MARGIN COMMENTS ON THE CRITICAL CHARGE AND THE SINGLE-ELECTRON TURNSTILE

Comment 1. The circuit, the signs and the premises

A chain of 2n equal tunnel junctions joins a left lead to a right lead. Each junction has capacitance C and tunnel resistance R. The island in the middle of the chain, with n junctions on either side, is coupled to a gate through a capacitor C_g = C/n. The four-junction turnstile is the case n = 2 with C_g = C/2, and the six-junction turnstile is the case n = 3 with C_g = C/3.

The premises are these.
• There are no capacitances besides those named, and no offset charges.
• Leads and islands are normal metals with continuous spectra, at zero temperature.
• Electrons tunnel one at a time, each through one junction. Between events the circuit is in electrostatic equilibrium.
• The voltage sources are ideal, and a tunnelling electron has at its disposal the whole energy difference between the equilibria before and after the event.

The elementary charge e is positive, so an electron carries −e. The left lead is at −V/2 and the right lead at +V/2, with V > 0. The gate is at U and the central island at φ.

For each junction define the driving charge

q = C × (potential on its right side − potential on its left side).

Electrons are drawn to higher potential, so a positive q favours a step to the right. For a step to the left, q is replaced by −q.

Let W be the energy released by a step. At zero temperature the number of occupied initial states that find an empty final state is proportional to W for W > 0, and it is zero for W ≤ 0. The factor follows from Ohm's law: a junction held at voltage W/e carries the current W/(eR), which is e times the rate. Hence

rate = W/(e²R) for W > 0, and rate = 0 for W ≤ 0.

Comment 2. Why the rest of the circuit can be called one capacitance

Take one junction out and look at its two terminals. What remains consists of capacitors, ideal sources and islands with fixed charge. Such a network is linear, so the charge p that enters it at the right terminal depends linearly on the terminal voltage w:

p = C_ext (w − E).

Here E collects the effect of the sources and of the fixed charges. The slope C_ext does not depend on them, so it may be calculated with all sources replaced by wires and all islands neutral.

Put the junction back. Its own charge is q = Cw. The sum q + p is the charge at the right terminal that tunnelling alone can change. One electron stepping to the right lowers this sum by e. Since q + p = (C + C_ext)w − C_ext E, the voltage falls from w₀ to

w₁ = w₀ − e/(C + C_ext).

Comment 3. Where the critical charge comes from

The released energy has two parts: the loss of energy stored in the junction, and the energy that the rest of the circuit, sources included, gives up through the terminals. Both depend on the initial and final equilibria alone, so they may be evaluated along a path of equilibria.

The junction loses C(w₀² − w₁²)/2. The rest receives ∫ w dp, and dp = C_ext dw, so it gives up C_ext(w₀² − w₁²)/2. The source term E has dropped out. The sum is

W = (C + C_ext)(w₀² − w₁²)/2 = (C + C_ext)(w₀ − w₁)(w₀ + w₁)/2 = e(w₀ + w₁)/2.

The last step uses w₀ − w₁ = e/(C + C_ext). The release is therefore e times the mean of the voltages before and after. Insert w₀ = q/C and w₁:

W = eq/C − e²/[2(C + C_ext)] = (e/C)(q − Q_c),

Q_c = e/[2(1 + C_ext/C)].

A step to the right has a nonzero rate when q > Q_c, and a step to the left when q < −Q_c. A state of the whole circuit is stable when |q| ≤ Q_c holds at every junction.

Two consequences are used below. First, a step to the right changes the junction's own charge from q to q − eC/(C + C_ext) = q − 2Q_c. Second, a junction that starts at q = Q_c ends at −Q_c, with equal voltages of opposite sign before and after, which is why the release vanishes there.

The limits also follow. For C_ext → 0 the critical charge tends to e/2. For C_ext → ∞ the voltage across the junction is held fixed, and the critical charge tends to zero.

Comment 4. Why all junctions of the turnstile share one critical charge

Replace the sources by wires, so that both leads and the gate electrode are joined. Choose a junction in the left arm. From one terminal to the other, the outside path runs through the n − 1 other junctions of the same arm and through the connection between the central island and the joined electrodes. That connection consists of C_g in parallel with the right arm, whose n junctions in series have capacitance C/n. Its capacitance is C/n + C/n = 2C/n.

Inverse capacitances add in series:

1/C_ext = (n − 1)/C + n/(2C) = (3n − 2)/(2C), so C_ext = 2C/(3n − 2).

The position of the junction within the arm has no influence, because the order of capacitors in series does not matter. Reflection of the circuit gives the same value for the right arm. Thus 1 + C_ext/C = 3n/(3n − 2), and

Q_c = e(3n − 2)/(6n) = e/2 − e/(3n).

For four junctions with C_g = C/2 this gives C_ext = C/2 and Q_c = e/3. For six junctions with C_g = C/3 it gives C_ext = 2C/7 and Q_c = 7e/18.

Comment 5. The driving charges in every charge state

Number the junctions from left to right and let m_j be the net number of electrons that have passed junction j to the right. The island between junctions j and j + 1 then holds m_j − m_(j+1) extra electrons. If it has no gate, the charges on its two capacitor plates add up to q_j − q_(j+1), so

q_j − q_(j+1) = −e(m_j − m_(j+1)).

Therefore q_j + e m_j has one value throughout an arm. Call it A_L in the left arm and A_R in the right arm. The central island has the additional plate charge C_g(φ − U), and its balance becomes

A_L − A_R + C_g(φ − U) = 0.

Let M_L and M_R be the sums of m_j over the left and the right arm. Adding the junction voltages along each arm gives

nA_L − eM_L = C(φ + V/2),
nA_R − eM_R = C(V/2 − φ).

Subtract these two lines, use the balance of the central island and set C_g = C/n:

3Cφ = CU − e(M_L − M_R).

With the abbreviations v = CV/(2n) and u = CU/(3n), which are charges set by the bias and by the gate, the driving charges are

left arm: q_j = v + u + e(2M_L + M_R)/(3n) − e m_j,
right arm: q_j = v − u + e(M_L + 2M_R)/(3n) − e m_j.

A single step to the right changes the junction's own charge by −e + 2e/(3n) = −2Q_c, in agreement with Comment 3. It raises the charge of the other junctions in the same arm by 2e/(3n), and that of each junction in the other arm by e/(3n).

If one electron has passed the whole left arm and none has passed the right arm, then M_L = n and M_R = 0. The left charges have fallen by e/3 and the right charges have risen by e/3. This shift is the same for every n because the gate capacitance was chosen as C/n.

Comment 6. One electron enters, and the second does not

Begin with all m_j = 0. Hold the gate at a value u that satisfies

(a) v + u > Q_c,
(b) v + u < Q_c + e/3,
(c) u − v < Q_c,

with a bias that satisfies

(d) 0 < v < Q_c − e/6.

Suppose that k junctions of the left arm have been passed once, in any order, and that nothing has happened in the right arm. The possible steps can be examined in turn.

• Left junctions not yet passed, k < n. Here q = v + u + 2ke/(3n), which exceeds Q_c by (a). A step to the right is allowed. A step to the left is forbidden, since q is positive.

• Left junctions already passed, k ≥ 1. Here q = v + u − e + 2ke/(3n). Since k ≥ 1, condition (a) gives q > Q_c − e + 2e/(3n) = Q_c − 2Q_c = −Q_c, so the electron cannot step back. Since k ≤ n, q ≤ v + u − e/3, which is below Q_c by (b), so a second electron cannot follow.

• Right junctions. Here q = v − u + ke/(3n), which lies between v − u and v − u + e/3. By (a), u > Q_c − v, so q < 2v − Q_c + e/3. By (d) this upper bound is below Q_c, and no step to the right occurs. By (c), q > −Q_c, and no step to the left occurs.

The allowed steps are therefore the missing steps in the left arm. After n events none is missing, and the same three inspections with k = n show that the state is stable. The central island now holds one extra electron, and the other islands are neutral.

The first step need not take place at the lead. If an inner junction is passed first, it leaves an electron on one side and a missing electron on the other, and the remaining steps leave one extra electron on the central island and all other islands neutral. Each step raises the charge on the junctions still to be passed, so the sequence cannot stall.

Comment 7. The electron leaves through the other arm

Now start with m_j = 1 throughout the left arm and m_j = 0 throughout the right arm, and let r junctions of the right arm be passed once. Put u′ = e/3 − u. The formulas of Comment 5 become

right arm: q_j = v + u′ + 2re/(3n) − e m_j,
left arm: q_j = v − u′ + re/(3n).

These are the expressions of Comment 6 with the arms exchanged and u replaced by u′. No new inspection is needed. If the gate is held at a value for which u′ satisfies (a), (b) and (c), and the bias satisfies (d), then one electron leaves through the right arm and the state reached is stable.

At the end every m_j equals 1. Then M_L = M_R = n, the added terms are e − e = 0, and all driving charges equal those of the initial state at the same gate voltage. The next cycle starts from the same physical conditions.

Comment 8. The hysteresis, and why one junction per arm is not enough

With no extra electron on the central island, and all other islands neutral, the driving charges are v + u and v − u. For v > 0 both magnitudes are at most Q_c when

|u| ≤ Q_c − v.

With one extra electron, the mirror relation of Comment 7 replaces this by

|u − e/3| ≤ Q_c − v.

The two ranges overlap for

v + e/3 − Q_c ≤ u ≤ Q_c − v.

Inside the overlap the number of electrons depends on the side from which the gate arrived. On a slow upward sweep the electron enters after u passes Q_c − v. On a slow downward sweep it leaves after u passes v + e/3 − Q_c. The width of the loop is 2(Q_c − e/6 − v), which is positive under condition (d).

From Comment 4, Q_c − e/6 = e(n − 1)/(3n). Hence condition (d) reads, in terms of the bias voltage,

0 < V < 2(n − 1)e/(3C).

For n = 1 this interval is empty. For the four-junction device the upper bound is 2e/(3C), and for the six-junction device it is 4e/(3C).

An energy sum shows the origin of the loop. The n entry steps at fixed gate voltage release

Σ (e/C)[v + u + 2ke/(3n) − Q_c], k = 0 … n − 1.

Since Σk = n(n − 1)/2, the sum is (e/C)[n(v + u) + e(n − 1)/3 − nQ_c]. Inserting nQ_c = e(3n − 2)/6 gives

W_entry = (ne/C)(v + u − e/6).

For e/6 < v + u < Q_c the complete entry would release energy, but its first step would cost (e/C)(Q_c − v − u). At zero temperature this cost blocks the sequence. The intermediate islands thus hold the electron out on the way in and, by the mirror relation, hold it in on the way out.

Comment 9. From the cycle to I = ef

Let the gate alternate between a high value u_H and a low value u_L, each held until the tunnelling sequence has ended. Condition (d) holds, u_H satisfies (a), (b) and (c), and u′_L = e/3 − u_L satisfies them too. In one period each junction is passed once, by one electron moving to the right. With f periods per unit time, the magnitude of the mean current is

I = ef.

The conventional current flows from the right lead, at +V/2, through the chain to the left lead. If the gate stops at either value, the current stops after the sequence in progress, because the state reached is stable.

The energy balance confirms the count. By the mirror relation the exit releases (ne/C)(v + u′_L − e/6). Adding the entry gives

W_cycle = (ne/C)(2v + u_H − u_L) = eV + e(U_H − U_L)/3.

The sources give the same total. The bias source moves the charge e through the voltage V and supplies eV. The gate plate carries C_g(U − φ), and by Comment 5 an electron arriving on the central island raises this charge by e/3. The gate source supplies that charge at U_H and takes it back at U_L, which leaves e(U_H − U_L)/3. The remaining part of the gate charge is proportional to U, and its contribution integrates to zero over a closed cycle when U moves continuously between the two values, with the circuit in electrostatic equilibrium, and so quickly that no electron tunnels on the way.

Comment 10. How long a gate value must be held

When k of the n steps have occurred, n − k junctions are available and each offers the same release W_k = (e/C)[v + u + 2ke/(3n) − Q_c]. Their rates add:

Γ_k = (n − k)W_k/(e²R).

The waiting times are exponentially distributed, so the mean duration of the sequence is τ = Σ 1/Γ_k. If the sequence lasts longer than a time t, at least one of its n waiting times exceeds t/n. The probability that it is unfinished after t therefore obeys

P(t) ≤ Σ exp(−Γ_k t/n), k = 0 … n − 1.

Comment 11. Numbers for a six-junction aluminium turnstile

Take a model device with aluminium leads and islands, treated as normal metal according to Comment 1. Here n = 3 and C_g = C/3. The junction capacitance C = 0.2 fF and the tunnel resistance R = 200000 Ω are assumed parameters, so the results belong to the model. The bias is V = 0.5 mV. The gate is a square wave of frequency f = 10 MHz and amplitude 1.6 mV about the mean 3e/(2C). At this mean u = e/6, so u′_L = u_H, and entry and exit have equal energies and durations.

Critical charge. Q_c = 7e/18 = 0.389 e, and the voltage scale is e/C = 0.801 mV.

Bias. The upper bound 4e/(3C) is 1.07 mV, and the chosen V lies below it. The bias charge is v = CV/6 = 0.104 e.

Hysteresis. Since U = 9u/C, a slow upward sweep admits the electron at

U_in = (9/C)(Q_c − v) = 7e/(2C) − (3/2)V = 2.05 mV,

and a slow downward sweep releases it at

U_out = (9/C)(v + e/3 − Q_c) = (3/2)V − e/(2C) = 0.349 mV.

V, the bias voltage, is varied in the plot of the two gate thresholds U_in and U_out, with n = 3 and C = 0.2 fF held fixed. The vertical distance from U_out up to U_in is the width of the hysteresis loop. It shrinks as the bias grows and vanishes where the lines cross, at V = 4e/(3C) = 1.07 mV.

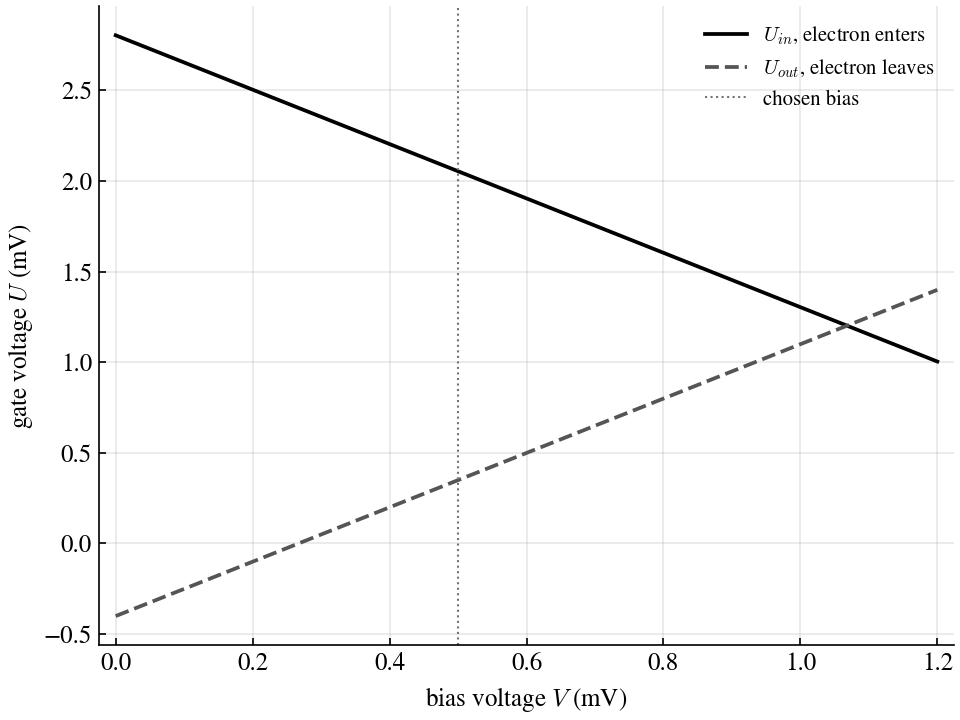

Gate values. The square wave alternates between U_H = 2.80 mV and U_L = −0.398 mV. Conditions (a), (b) and (c) require U_H to lie between U_in and 3.55 mV, which it does. By the mirror relation U_L then satisfies its own conditions.

Entry. The gate charge is u_H = CU_H/9 = 0.389 e, so each left junction starts with q = 0.493 e, above Q_c. The three steps release 0.0831 meV, 0.261 meV and 0.439 meV. Afterwards the left junctions carry 0.159 e and the right junctions 0.0488 e. Both magnitudes are below Q_c, so the electron stays and no second one enters.

Duration. The mean length of the sequence is τ = 263 ps, against a half period of 50.0 ns. The bound on the probability that the sequence is unfinished at the end of a half period is 4.9 × 10⁻⁵⁷.

Energy. One full cycle releases eV + e(U_H − U_L)/3 = 1.57 meV.

Current. With one electron per period, I = ef = 1.602 pA.